# How the peak field of an abrupt junction responds to a change of one parameter

## The boundary-value problem

**Student:** Take an abrupt germanium junction at 250 K with 10¹⁶ cm$^{-3}$ of dopant on each side. If I change one parameter, must I solve the drift-diffusion equations again to learn what the peak field does?

**Lecturer:** In equilibrium a first integral gives the peak field without the potential profile. The crystal is taken as one-dimensional and infinite, with acceptor density $N_A$ for $x<0$ and donor density $N_D$ for $x>0$. The dopants are fully ionised, the carriers obey Boltzmann statistics, the permittivity $\varepsilon$ is uniform, and the plane $x=0$ carries no sheet charge. We use SI equations, with elementary charge $q>0$, thermal voltage $V_T=k_BT/q$, potential $\psi$ and field $E=-\psi'$.

With the Einstein relation, the current densities of electrons (density $n$, mobility $\mu_n$) and holes ($p$, $\mu_p$) are

$$J_n=q\mu_n(V_Tn'-n\psi'),\qquad J_p=-q\mu_p(V_Tp'+p\psi').$$

In equilibrium both vanish and $np=n_i^2$, where $n_i$ is the intrinsic density. If we put the zero of $\psi$ where $n=p$, Poisson's equation becomes

$$\varepsilon\psi''=q(n-p-C),\qquad n=n_ie^{\psi/V_T},\qquad p=n_ie^{-\psi/V_T},\tag{1}$$

with $C=-N_A$ on the left and $C=N_D$ on the right. Both $\psi$ and $\psi'$ are continuous at $x=0$. Far away the field vanishes and the crystal is neutral, so $\psi$ tends to

$$\psi_p=-V_T\,\mathrm{arsinh}\frac{N_A}{2n_i},\qquad \psi_n=V_T\,\mathrm{arsinh}\frac{N_D}{2n_i}.$$

There the sum $n+p$ takes the values $S_p=\sqrt{N_A^2+4n_i^2}$ and $S_n=\sqrt{N_D^2+4n_i^2}$. The built-in voltage is $V_{bi}=\psi_n-\psi_p$.

**Student:** Equation (1) is nonlinear and $C$ jumps. How do you integrate it?

**Lecturer:** Multiply by $\psi'$ and use $(n-p)\psi'=V_T(n+p)'$. On each side $C$ is constant, so every term is a derivative. Integrating inward from each end gives

$$\frac{\varepsilon E^2}{2q}=\begin{cases}N_A(\psi-\psi_p)+V_T(n+p-S_p),&x<0,\\ N_D(\psi_n-\psi)+V_T(n+p-S_n),&x>0.\end{cases}\tag{2}$$

Each right-hand side is a convex function of $\psi$ whose minimum, zero, lies at the bulk potential of that side. A zero of the field at finite $x$ would therefore start the constant solution, which cannot join two different bulk potentials. Hence $\psi$ rises monotonically. Since $n-p$ grows with $\psi$, (1) makes $\psi''$ positive on the left and negative on the right, and $|E|$ has its maximum $E_{\max}$ at $x=0$.

**Student:** But the potential at $x=0$ is unknown, and it sits in two exponentials. Isn't that a transcendental equation?

**Lecturer:** The exponentials are the same on both sides, so they cancel in the matching. Call the carrier densities at the plane $n_0$ and $p_0$, and the two potential drops $\phi_p=\psi(0)-\psi_p$ and $\phi_n=\psi_n-\psi(0)$. Then

$$\frac{\varepsilon E_{\max}^2}{2q}-V_T(n_0+p_0)=N_A\phi_p-V_TS_p=N_D\phi_n-V_TS_n.\tag{3}$$

Divide the common value once by $N_A$ and once by $N_D$, add, and use $\phi_p+\phi_n=V_{bi}$. With $N^*=N_AN_D/(N_A+N_D)$ the result is the full formula

$$E_{\max}^2=\frac{2q}{\varepsilon}\left[N^*\tilde U+V_T(n_0+p_0)\right],\qquad \tilde U=V_{bi}-V_T\left(\frac{S_p}{N_A}+\frac{S_n}{N_D}\right).\tag{4}$$

The common value in (3) is $N^*\tilde U$, so $\phi_n=(N^*\tilde U+V_TS_n)/N_D$. This fixes $\psi(0)$ and with it $n_0+p_0=2n_i\cosh[\psi(0)/V_T]$.

## The short formula

**Lecturer:** Now let both sides be strongly extrinsic, and drop terms of order $(n_i/N_A)^2$ and $(n_i/N_D)^2$. Then $V_{bi}=V_T\ln(N_AN_D/n_i^2)$, and $\tilde U$ becomes $U=V_{bi}-2V_T$. The first term of (4) gives the short formula

$$E_s^2=\frac{2q}{\varepsilon}\,\frac{N_AN_D}{N_A+N_D}\,(V_{bi}-2V_T).\tag{5}$$

To size the second term, define $z_p=N^*U/(N_AV_T)$ and $z_n=N^*U/(N_DV_T)$. By (3) the drops are $\phi_p=V_T(1+z_p)$ and $\phi_n=V_T(1+z_n)$, so $p_0=N_Ae^{-1-z_p}$ and $n_0=N_De^{-1-z_n}$. Therefore

$$E_{\max}^2=E_s^2(1+\delta),\qquad \delta=f(z_p)+f(z_n),\qquad f(z)=\frac{e^{-1-z}}{z}.\tag{6}$$

We call the junction plane depleted when both $z_p$ and $z_n$ are large compared with 1. In that case $\delta$ is exponentially small and $E_{\max}\approx E_s$.

**Student:** If the plane is depleted, the carriers are elsewhere. How can they take $2V_T$ out of the field there?

**Lecturer:** The squared field is an integral of charge over potential. On the n side,

$$\frac{\varepsilon E_{\max}^2}{2q}=\int_{\psi(0)}^{\psi_n}(N_D-n+p)\,d\psi .$$

The electron part is $\int n\,d\psi=V_T[n(\infty)-n_0]$, which for a depleted plane is $V_TN_D$. The electron tail thus cancels the donors over a potential interval of one $V_T$, whatever the doping. The hole tail on the p side costs a second $V_T$. The depletion approximation omits the carrier terms of (2) and gives $E_d^2=2qN^*V_{bi}/\varepsilon$ instead.

## The reference junction

**Student:** The formula needs $n_i$. Where does that come from?

**Lecturer:** Write the band gap as $qV_g$, and let $N_b$ be the geometric mean of the effective densities of states of the two bands. Boltzmann statistics gives $n_i=N_be^{-V_g/2V_T}$, so

$$U=V_g-V_T\left[\ln\frac{N_b^2}{N_AN_D}+2\right].\tag{7}$$

For germanium we take compiled values at 300 K: a gap of 0.66 eV (Wing 2021) and a static dielectric constant of 16.2 (Ioffe Institute). Our model assumes that both are independent of temperature. It also takes an assumed $N_b$ of 10¹⁹ cm$^{-3}$ at 300 K, scaled as $T^{3/2}$ as for parabolic bands. All the numbers that follow belong to this model.

At 250 K, with $N_A=N_D=N$ at the stated doping, $V_T$ is 21.5 mV and $n_i$ is 1.69 × 10¹² cm$^{-3}$. Then $V_{bi}$ is 374 mV and $U$ is 331 mV, so $E_s$ is 19.2 kV/cm. By symmetry $n_0=p_0=n_i$, and $\delta=4n_iV_T/(NU)$ is 4.4 × 10⁻⁵. The depletion approximation gives 20.4 kV/cm, which is 6.3% higher than $E_s$.

**Student:** How do I predict a response before recomputing all that?

**Lecturer:** Ask what the change does to each of the three factors in $E_s^2=2qN^*U/\varepsilon$. For the size, take the logarithmic differential of (5), using (7):

$$\begin{aligned}2\,d\ln E_s={}&\left(\frac{N_D}{N_A+N_D}+\frac{V_T}{U}\right)d\ln N_A+\left(\frac{N_A}{N_A+N_D}+\frac{V_T}{U}\right)d\ln N_D\\&-\frac{V_g+3V_T-U}{U}\,d\ln T+\frac{dV_g}{U}-d\ln\varepsilon .\end{aligned}\tag{8}$$

In the temperature term, $V_g-U$ comes from the prefactor $V_T$ in (7), and $3V_T$ comes from $N_b^2\propto T^3$. Each change below starts afresh from the reference junction.

## Doubling both dopings

**Student:** More dopant means a shorter screening length. Shouldn't better screening lower the field?

**Lecturer:** It shortens the distance over which the potential falls. By Gauss's law each side holds a net charge per area of magnitude $Q=\varepsilon E_s$, equal to that of a fully depleted layer of thickness $w=\varepsilon E_s/(qN)$. For equal dopings (5) then reads $E_s=U/w$. A smaller $w$ raises the field, and by (7) $U$ rises as well.

For the size, doubling $N^*$ supplies a factor $\sqrt2$, and the rise of $U$ adds to it. Equation (8) gives the exponent $d\ln E_s/d\ln N=1/2+V_T/U$, which is 0.565. Raising 2 to that power predicts a factor of 1.479.

The calculation uses the finite increase of $U$, which is $2V_T\ln2$. The field is multiplied by

$$\sqrt{2\left(1+\frac{2V_T\ln2}{U}\right)},$$

which is 1.477. It reaches 28.4 kV/cm, while $w$ shrinks from 172 nm to 127 nm.

## Doubling one doping and halving the other

**Student:** Now I double $N_A$ and halve $N_D$. Their product is fixed, so $V_{bi}$ is fixed, and the two doping terms in (8) cancel at the reference point. Their sum even rises by a quarter. How could the field fall?

**Lecturer:** The cancellation is of first order. Put $N_A=Ne^{\eta}$ and $N_D=Ne^{-\eta}$. Exchanging the two dopings leaves (5) unchanged, so the response is even in $\eta$ and starts at second order. Its sign follows from $1/N^*=1/N_A+1/N_D$: the lighter side adds more to this sum than the heavier side takes away. So $N^*$ falls, and the field falls with it.

Explicitly, $N^*=N/(2\cosh\eta)$ at constant $U$, and the field is multiplied by

$$(\cosh\eta)^{-1/2}=1-\frac{\eta^2}{4}+O(\eta^4).$$

With $\eta=\ln2$ the quadratic term predicts a drop of 12.0%. In the calculation $\cosh\eta=5/4$, the factor is $\sqrt{4/5}$, and the drop is 10.6%.

## Changing the temperature

**Student:** The built-in voltage is $V_T$ times a logarithm, and $V_T$ is proportional to $T$. Doesn't heating raise the field?

**Lecturer:** That logarithm contains $n_i$, and (7) displays the net effect. The voltage $U$ is the gap voltage minus $V_T$ times a bracket, which is positive here because $N<N_b$. Both $V_T$ and the bracket grow with temperature, while $N^*$ and $\varepsilon$ stay fixed. Heating therefore lowers the field, and cooling raises it.

By (8) the exponent is

$$\frac{d\ln E_s}{d\ln T}=-\frac{V_g+3V_T-U}{2U},$$

which is −0.594. A power law with this exponent predicts a drop of 10.3% on heating to 300 K and a rise of 14.2% on cooling to 200 K.

Calculation from (7) gives $U$ as 251 mV at the higher temperature and 408 mV at the lower one. The field thus drops by 12.9% on heating and rises by 11.1% on cooling.

**Student:** Your power law put the field too high both times. Why should the error keep its sign when the change reverses?

**Lecturer:** As $T$ rises, the numerator $V_g+3V_T-U$ grows and the denominator $2U$ shrinks. The exponent goes from −0.371 at 200 K to −0.968 at 300 K. So $\ln E_s$ is a concave function of $\ln T$, and it lies below its tangent on both sides. The power law is that tangent.

**Student:** And does the $2V_T$ matter for a response? Wouldn't it cancel in a ratio of two fields?

**Lecturer:** It would cancel if $E_s/E_d=\sqrt{1-2V_T/V_{bi}}$ were constant, but heating raises $V_T$ and lowers $V_{bi}$. The temperature exponent of $E_d$ is $-(V_g+3V_T-V_{bi})/(2V_{bi})$, which is −0.468. Its numerator lacks $2V_T$, and its denominator is too large. The depletion approximation thus underestimates the magnitude of the exponent by 21%, a larger relative error than the 6.3% it makes in the field itself.

## Changing the permittivity, the gap and the density of states

**Student:** Multiply the permittivity by 1.1. Gauss's law says that the field is $Q/\varepsilon$. Is the field then divided by 1.1?

**Lecturer:** That would require a fixed charge, whereas our boundary conditions fix the potential difference. None of $\psi_p$, $\psi_n$ and $\psi(0)$ contains $\varepsilon$, so the square bracket of (4) is unchanged. Hence $E_{\max}\propto\varepsilon^{-1/2}$ and $Q\propto\varepsilon^{1/2}$, in the full formula as well as the short one. The linear estimate is a drop by half the relative change, or 5.0%. The calculated drop is 4.65%.

**Student:** The gap does not appear in Poisson's equation. How can widening it by 50 meV at fixed $N_b$ do anything?

**Lecturer:** It enters through $n_i$, and so through the boundary values. A wider gap lowers $n_i$ and pushes $\psi_p$ and $\psi_n$ apart. By (7), $U$ gains the whole increment $\Delta V_g$, so the field rises. Equation (8) estimates the rise as $\Delta V_g/(2U)$, or 7.55%. The calculated factor $\sqrt{1+\Delta V_g/U}$ gives 7.29%.

**Student:** You assumed $N_b$. If it were twice as large, would your field be wrong by a similar factor?

**Lecturer:** It stands inside the logarithm in (7). Doubling it doubles $n_i$ and lowers $U$ by $2V_T\ln2$, so the field falls. The linear estimate of the drop is $(V_T/U)\ln2$, or 4.51%. The calculated factor $\sqrt{1-2V_T\ln2/U}$ gives a drop of 4.62%.

## Checking against the full formula

**Student:** Each of those calculations used the short formula. Could a change have revived the carrier term that you dropped?

**Lecturer:** We can evaluate (4) for each changed junction. Each column gives the change from that formula's own value for the reference junction.

| Change | Short formula (5), % | Full formula (4), % |
|---|---|---|
| Both dopings doubled | +47.66 | +47.66 |
| $N_A$ doubled, $N_D$ halved | -10.56 | -10.31 |
| Heated to 300 K | -12.90 | -12.85 |
| Cooled to 200 K | +11.07 | +11.06 |
| Permittivity times 1.1 | -4.65 | -4.65 |
| Gap wider by 50 meV | +7.29 | +7.28 |
| $N_b$ doubled | -4.62 | -4.61 |

Every sign is confirmed. The largest difference belongs to the change that breaks the symmetry. There $z_p$ falls from $U/(2V_T)$ to $U/(5V_T)$, and $\delta$ rises to 0.0055.

## Raising one doping far above the other

**Student:** Then I will push the asymmetry. Keep $N_D=N$ and set $N_A=rN$. As $r$ grows, $N^*$ tends to $N$, and $U$ gains just $V_T\ln r$. Doesn't the peak field nearly stop responding?

**Lecturer:** The short formula does. By (8) its exponent with respect to $N_A$ is $[1/(1+r)+V_T/U]/2$, which decreases as $r$ grows. But (5) needs a depleted plane, and the drop on the heavy side is shrinking. With $U_1$ the reference value of $U$,

$$z_p=\frac{U_1/V_T+\ln r}{1+r},\qquad z_n=rz_p .$$

For large $r$, $z_p$ tends to zero, $\phi_p$ tends to $V_T$, and $p_0/N_A$ tends to $1/e$. The hole density is continuous, so these holes extend into the n side and add their positive charge to that of the donors. I therefore predict a field above $E_s$ that keeps growing. In this limit the hole term dominates (4), and

$$E_{\max}^2\simeq\frac{2qV_TN_A}{e\,\varepsilon},$$

where $e$ is the base of natural logarithms. The peak field then grows as $\sqrt{N_A}$. With full ionisation and Boltzmann statistics kept as premises, the calculation gives:

| $r$ | $z_p$ | $\delta$ | $E_s$, kV/cm | $E_{\max}$ from (4), kV/cm |
|---|---|---|---|---|
| 1 | 7.68 | 4.4 × 10⁻⁵ | 19.2 | 19.2 |
| 2 | 5.35 | 3.3 × 10⁻⁴ | 22.7 | 22.7 |
| 10 | 1.61 | 0.046 | 27.8 | 28.4 |
| 100 | 0.198 | 1.53 | 30.8 | 49.0 |

Between the last two rows the short formula rises by 11%, while the full formula rises by 72%. In the last row the hole density at the plane is 30 times the donor density.

**Student:** Both sides are still strongly extrinsic there. So is that premise not enough for (5)?

**Lecturer:** It is not, because depletion of the plane is a separate condition. The hole term equals the term we kept when $f(z_p)=1$, that is, when $z_pe^{z_p}=1/e$. This places $z_p$ at 0.278 and, for our junction, $r$ at 69. At that ratio the peak field is $\sqrt2\,E_s$. Under the premises of (1), with both sides strongly extrinsic, (6) gives

$$d\ln E_{\max}=d\ln E_s+\frac{d\delta}{2(1+\delta)}.$$

The responses predicted by (8) therefore apply to $E_{\max}$ when the second term is small in magnitude compared with the first throughout the change.

The peak field is plotted against $r=N_A/N_D$ at 250 K with $N_D$ held at 10¹⁶ cm$^{-3}$, still under the premises of full ionisation and Boltzmann statistics. The short and full formulas stay close up to about $r=10$, after which $E_s$ flattens while $E_{\max}$ climbs toward the limit proportional to $\sqrt{N_A}$. The vertical line marks $r=69$, where the hole term equals the term we kept.

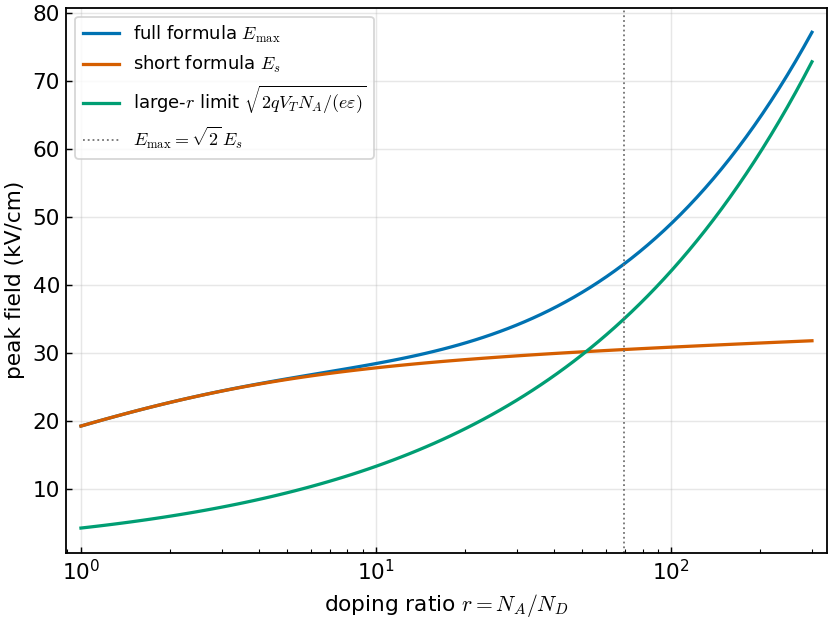

## Changing the mesh on which the field is read

**Student:** Go back to the reference junction, and suppose that a solver returns the true potential at nodes of spacing $h$, with one node at $x=0$. If I read the peak field as $[\psi(h)-\psi(0)]/h$, can the spacing change my answer?

**Lecturer:** That quotient is the mean of $|E|$ over the first cell. Since $|E|$ falls away from the plane, the reading is too low. For the size, $n_0=p_0$ in (1) gives $\psi''=-qN/\varepsilon$ just to the right of the plane. Taylor's theorem then yields

$$\frac{\psi(h)-\psi(0)}{h}=E_{\max}-\frac{qNh}{2\varepsilon}+O(h^2).$$

With $E_{\max}\approx E_s$, the relative deficit is $h/(2w)$ to first order. For a spacing of 10 nm it is 2.9%, and halving the spacing halves it. At a spacing of 20 nm, this first-order deficit equals the fraction by which the $2V_T$ correction lowers $E_d$ to $E_s$. To compare such a reading with (5), add $qNh/(2\varepsilon)$, the field step across half a cell of donor charge, which removes the error of first order in $h$.